# When do bands overlap in an even-valence metal?

**Conventions.** Electrons are independent, spin-orbit coupling is left out, and the temperature is zero. Bands are numbered upward in energy at each wavevector $\mathbf k$. The potential is $V(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ with $V_{\mathbf 0}=0$. The origin is an inversion centre, so each $V_{\mathbf G}$ is real and $V_{-\mathbf G}=V_{\mathbf G}$. "First order" means that the potential is diagonalised among plane waves of equal kinetic energy, and that this group keeps its place in the order of levels.

## Problem 1: Turn electron counting into an inequality

A crystal of $N$ primitive cells has $2n$ valence electrons per cell. Show that bands $n$ and $n+1$ are both partly filled if two wavevectors exist with

$$E_{n+1}(\mathbf k_1)<E_n(\mathbf k_2).$$

**Predict first:** must $\mathbf k_1$ and $\mathbf k_2$ be the same point?

### Solution

They can't be: at one and the same $\mathbf k$, the numbering gives $E_{n+1}\ge E_n$. Overlap compares different points.

The given inequality implies $\min E_{n+1}<\max E_n$. Each band holds $2N$ electrons, so the electrons would exactly fill $n$ bands. Let $\mu$ be the Fermi level.

- If $\mu\le\min E_{n+1}$, band $n+1$ and all higher bands are empty. Since $\mu<\max E_n$ and bands are continuous, part of band $n$ is empty too. The crystal then holds fewer than $2nN$ electrons, a contradiction.
- If $\mu\ge\max E_n$, the first $n$ bands are full. Since $\mu>\min E_{n+1}$, band $n+1$ also holds electrons. The total exceeds $2nN$, again a contradiction.

Hence $\min E_{n+1}<\mu<\max E_n$, and both bands are partly filled. One suitable pair of points is enough to prove overlap. To prove that there is no overlap, one needs the true extrema.

## Problem 2: Find the level just above a zone face

At the face centre $\mathbf k=\mathbf G/2$, the waves $\mathbf k$ and $\mathbf k-\mathbf G$ have the lowest kinetic energy, and no other wave shares it. Find the first-order levels. Then state the overlap test for $n=1$ against a zone corner whose lowest level is $E_{\text{corner}}$.

**Predict first:** which of the two face levels enters the test?

### Solution

Both waves have kinetic energy $e_{\text{face}}=\hbar^2G^2/8m$, and $V_{\mathbf G}$ couples them:

$$\begin{pmatrix}e_{\text{face}}&V_{\mathbf G}\\V_{\mathbf G}&e_{\text{face}}\end{pmatrix}
\quad\Rightarrow\quad E=e_{\text{face}}\pm|V_{\mathbf G}|.$$

The lower level belongs to band 1 and the upper one to band 2. Problem 1 needs band 2 at the face and band 1 at the corner:

$$\boxed{e_{\text{face}}+|V_{\mathbf G}|<E_{\text{corner}}}$$

A stronger potential raises the left side. The next problem shows what it does to the right side.

## Problem 3: Work out the square lattice

For lattice constant $a$, let $X=(\pi/a,0)$, $M=(\pi/a,\pi/a)$ and $e_X=\hbar^2\pi^2/2ma^2$. The potential has the square's symmetry, with coefficients $V_{10}$ and $V_{11}$. Find the condition for overlap of bands 1 and 2 from the levels at $X$ and $M$.

**Predict first:** how many plane waves meet at $M$?

### Solution

Four waves meet there, at $(\pm\pi/a,\pm\pi/a)$, each with kinetic energy $2e_X$. Number them around the square. Neighbours are coupled by $V_{10}$ and opposite corners by $V_{11}$:

$$H_M=2e_X\,\mathbb 1+\begin{pmatrix}0&V_{10}&V_{11}&V_{10}\\V_{10}&0&V_{10}&V_{11}\\V_{11}&V_{10}&0&V_{10}\\V_{10}&V_{11}&V_{10}&0\end{pmatrix}.$$

The amplitudes $(1,q,q^2,q^3)$ with $q^4=1$ are eigenvectors, with shift $V_{10}(q+q^3)+V_{11}q^2$. Inserting $q=1,-1,\pm i$ gives the shifts

$$V_{11}+2V_{10},\qquad V_{11}-2V_{10},\qquad -V_{11}\ \text{(twice)}.$$

The lowest corner level is therefore $2e_X+\min(V_{11}-2|V_{10}|,\,-V_{11})$. The test of Problem 2 becomes

$$|V_{10}|-\min(V_{11}-2|V_{10}|,\,-V_{11})<e_X .$$

For $V_{11}=0$ the minimum is $-2|V_{10}|$, so

$$\boxed{|V_{10}|<\tfrac13e_X}$$

The potential closes the overlap from both sides: the face level rises by $|V_{10}|$ and the corner level falls by $2|V_{10}|$.

## Problem 4: Check that the right points were compared

Keep $V_{10}$ as the sole nonzero coefficient, up to symmetry. Show that $X$ and $M$ then hold the true extrema, and compare the first-order overlap with a larger plane-wave calculation.

**Predict first:** what does $V_{11}=0$ do to the Schrödinger equation?

### Solution

The potential is $2V_{10}[\cos(2\pi x/a)+\cos(2\pi y/a)]$, so the equation separates. Let $\varepsilon_1(k)$ and $\varepsilon_2(k)$ be the two lowest bands of the one-dimensional problem with potential $2V_{10}\cos(2\pi x/a)$. Then

$$E_1=\varepsilon_1(k_x)+\varepsilon_1(k_y),\qquad
E_2=\min\{\varepsilon_2(k_x)+\varepsilon_1(k_y),\ \varepsilon_1(k_x)+\varepsilon_2(k_y)\}.$$

By the oscillation theorem for a one-dimensional periodic potential, $\varepsilon_1$ rises and $\varepsilon_2$ falls from $k=0$ to $k=\pi/a$. Hence band 1 has its maximum at $M$ and band 2 has its minimum at $X$. The overlap is

$$\Delta=\max E_1-\min E_2=2\varepsilon_1(\pi/a)-\varepsilon_2(\pi/a)-\varepsilon_1(0).$$

To first order, $\varepsilon_1(0)=0$ and the two levels at $\pi/a$ are $e_X\mp|V_{10}|$. This gives $\Delta=e_X-3|V_{10}|$, in agreement with Problem 3. Positive $\Delta$ is now both sufficient and necessary for overlap.

For a larger calculation, take the one-dimensional Hamiltonian with six plane waves at $\pi/a$ and seven at $k=0$. At $|V_{10}|=$ 0.2 $e_X$, first order gives $\Delta=$ 0.400 $e_X$, and the larger matrices give 0.415 $e_X$. At $|V_{10}|=e_X/3$, where the first-order overlap vanishes, the larger matrices give 0.0427 $e_X$. The value $e_X/3$ is thus the first-order threshold, and the larger basis still has an overlap there.

The top of band 1 at $M$ falls and the bottom of band 2 at $X$ rises as the potential grows, until they cross and the overlap closes. Both levels are plotted against $|V_{10}|$, to first order and from the larger matrices, with $V_{10}$ the sole nonzero coefficient up to symmetry. The larger matrices lower the level at $X$ more than the one at $M$, which moves the crossing to a slightly stronger potential.

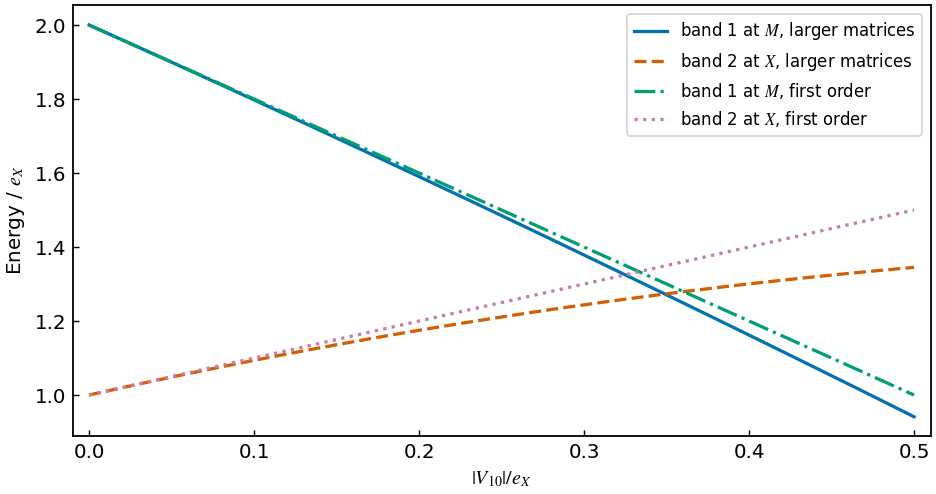

## Problem 5: Carry the argument to fcc

Take one atom per primitive cell of an fcc crystal with cubic lattice constant $a$, and let $e_0=\hbar^2(2\pi/a)^2/2m$. In units of $2\pi/a$, $L=(\frac12,\frac12,\frac12)$ and $W=(1,\frac12,0)$. The potential has full cubic symmetry. Find the test that compares $L$ with $W$.

**Predict first:** four waves meet at $W$. Do you need a new matrix?

### Solution

At $L$ the two waves $\pm(\frac12,\frac12,\frac12)$ have kinetic energy $\frac34e_0$, so band 2 lies at $\frac34e_0+|V_{111}|$.

At $W$ the four waves, taken in cyclic order, are

$$(1,\tfrac12,0),\quad(0,-\tfrac12,-1),\quad(-1,\tfrac12,0),\quad(0,-\tfrac12,1),$$

each with kinetic energy $\frac54e_0$. Neighbours differ by a vector of type $\{111\}$ and opposite members by one of type $\{200\}$. This is the matrix of Problem 3 with $V_{10}\to V_{111}$ and $V_{11}\to V_{200}$. Band 1 at $W$ therefore lies at

$$\tfrac54e_0+\min(V_{200}-2|V_{111}|,\,-V_{200}).$$

The test reads

$$\boxed{|V_{111}|-\min(V_{200}-2|V_{111}|,\,-V_{200})<\tfrac12e_0}$$

The minimum switches at $V_{200}=|V_{111}|$:

- for $V_{200}\le|V_{111}|$, the test is $3|V_{111}|-V_{200}<\frac12e_0$;
- for $V_{200}\ge|V_{111}|$, it is $|V_{111}|+V_{200}<\frac12e_0$.

The sign of $V_{200}$ matters, while that of $V_{111}$ drops out.

## Problem 6: Choose the right bands in the hcp double zone

An hcp crystal has two atoms per primitive cell and two valence electrons per atom, the count used here for Mg or Be. Its lattice constants are $a$ and $c$. The in-plane reciprocal vectors $\mathbf b_1,\mathbf b_2$ enclose 60° and have length $4\pi/\sqrt3a$, and $\mathbf b_3$ has length $2\pi/c$. The atoms sit at $\pm(\frac13,\frac23,\frac14)$ in lattice coordinates. With identical spherical atomic potentials,

$$V_{hkl}=v_{hkl}\cos\!\left[2\pi\left(\frac{h+2k}{3}+\frac l4\right)\right],$$

where $v_{hkl}$ depends on $|\mathbf G|$ alone. Which bands must overlap, and at which face centre should one look?

**Predict first:** the side-face centre $\mathbf b_1/2$, called $M$ in the hexagonal zone, has two levels. Is the upper one the level you need?

### Solution

There are four electrons per cell, so $n=2$ in Problem 1. The bands to compare are 2 and 3.

Define

$$e_M=\frac{\hbar^2}{2m}\left(\frac{2\pi}{\sqrt3a}\right)^2,\qquad \rho=\frac{3a^2}{4c^2},$$

so that a wave with $k_z=\pi/c$ and no in-plane part has energy $\rho e_M$. At $M$ the levels $e_M\pm|V_{100}|$ are bands 1 and 2. The upper one is not band 3, so the side-face gap is the wrong one for this count.

Now look along $k_z$. At $k_z=\pi/c$ the coupling is $V_{001}=v_{001}\cos(\pi/2)=0$, so no first-order gap opens at the centre of that face. Symmetry extends this to the whole face. Let $\Theta$ be the twofold screw operation (half-turn about $z$ with shift $c/2$) followed by time reversal for spinless electrons. It maps the face $k_z=\pi/c$ to itself up to a reciprocal vector. Its square is a translation by $c$, which equals $-1$ on that face. An antiunitary symmetry with square $-1$ makes every level doubly degenerate. Bands 1 and 2 thus join at $k_z=\pm\pi/c$.

They can be drawn as one sheet in a prism of twice the height, $|k_z|\le2\pi/c$. This **double zone** holds four electrons per cell. At the centre of its top face the waves $k_z=\pm2\pi/c$ meet, coupled by $V_{002}$. In the primitive zone this point is $\Gamma$. For $\rho<1$, the levels there are $0$ for band 1 and $4\rho e_M\pm|V_{002}|$ for bands 2 and 3. Hence

$$E_3(\Gamma)=4\rho e_M+|V_{002}|.$$

## Problem 7: Find the level on the edge of the double zone

Let $H$ lie on a vertical edge of the prism at $k_z=\pi/c$. Find band 2 there and write the overlap condition.

**Predict first:** three waves meet at an in-plane corner. How many meet at $H$, and in what multiplets must their levels come?

### Solution

The in-plane corner $\mathbf K=(\mathbf b_1+\mathbf b_2)/3$ is equivalent to $\mathbf K-\mathbf b_1$ and $\mathbf K-\mathbf b_2$. Each has kinetic energy $\frac43e_M$. Combined with $k_z=\pm\pi/c$ they give six waves of energy $(\frac43+\rho)e_M$. By Problem 6 their levels must come in pairs.

Number the in-plane vectors $p=0,1,2$ in the order given. The difference between members $p$ and $p'$ has $h+2k=p'-p$ modulo 3. The couplings follow:

- equal $k_z$, different $p$: $V_{100}=-\frac12v_{100}$;
- opposite $k_z$, equal $p$: zero;
- opposite $k_z$, different $p$: $\pm\frac{\sqrt3}2v_{101}$, with opposite signs for $p'-p=1$ and $p'-p=2$.

Take amplitudes $\omega^{tp}$ with $\omega=e^{2\pi i/3}$ and $t=0,\pm1$. The equal-$k_z$ coupling gives $V_{100}(\omega^t+\omega^{-t})$, which is $2V_{100}$ for $t=0$ and $-V_{100}$ for $t=\pm1$. The opposite-$k_z$ coupling is proportional to $\omega^t-\omega^{-t}$. It vanishes for $t=0$ and has magnitude $\sqrt3|V_{101}|$ for $t=\pm1$. The remaining two-by-two problems give the shifts

$$2V_{100},\qquad -V_{100}+\sqrt3|V_{101}|,\qquad -V_{100}-\sqrt3|V_{101}|,$$

each twice, as predicted. The lowest pair is bands 1 and 2:

$$E_2(H)=\left(\tfrac43+\rho\right)e_M+\min\left(2V_{100},\,-V_{100}-\sqrt3|V_{101}|\right).$$

Setting $E_3(\Gamma)<E_2(H)$ gives

$$\boxed{|V_{002}|-\min\left(2V_{100},\,-V_{100}-\sqrt3|V_{101}|\right)<\left(\tfrac43-3\rho\right)e_M}$$

This has the same form as the square and fcc tests: the rise at the face plus the fall at the edge must be smaller than the free-electron separation. It is a sufficient condition within first order.

## Problem 8: Apply the test to a model metal of the Mg or Be kind

Take a model divalent hcp metal with assumed values $a=$ 0.3 nm, $c/a=$ 1.6, $|V_{002}|=$ 0.5 eV, $V_{100}=$ 0.2 eV and $|V_{101}|=$ 0.6 eV. The electron mass is the free one. Do bands 2 and 3 overlap? By what common factor may all coefficients grow before this test fails?

**Predict first:** which branch of the minimum applies when $V_{100}$ is positive?

### Solution

For $V_{100}>0$ the first branch is positive and the second negative, so the second applies.

**Energy scale.** The definitions give $e_M=$ 5.57 eV and $\rho=$ 0.293.

**Top face of the double zone.** The free-electron level is $4\rho e_M=$ 6.53 eV. Adding $|V_{002}|$ gives $E_3(\Gamma)=$ 7.03 eV.

**Vertical edge.** The free-electron level is $(\frac43+\rho)e_M=$ 9.06 eV. The potential shifts its lowest pair by −1.24 eV, so $E_2(H)=$ 7.82 eV.

Band 3 at $\Gamma$ lies below band 2 at $H$ by 0.792 eV. The bands overlap in this first-order model. By Problem 1, four electrons per cell leave holes in band 2 and put electrons into band 3, so the model crystal is a metal despite its even electron count.

**Common factor.** Multiply all three coefficients by $x>0$. The left side of the boxed test grows in proportion to $x$ and the right side stays fixed. Equality occurs at

$$x_c=\frac{(\frac43-3\rho)e_M}{|V_{002}|+V_{100}+\sqrt3|V_{101}|},$$

which is 1.46 here. For $x<x_c$ the comparison of $\Gamma$ with $H$ proves overlap. For $x\ge x_c$ this pair of points no longer does, and other pairs would have to be examined before overlap could be ruled out.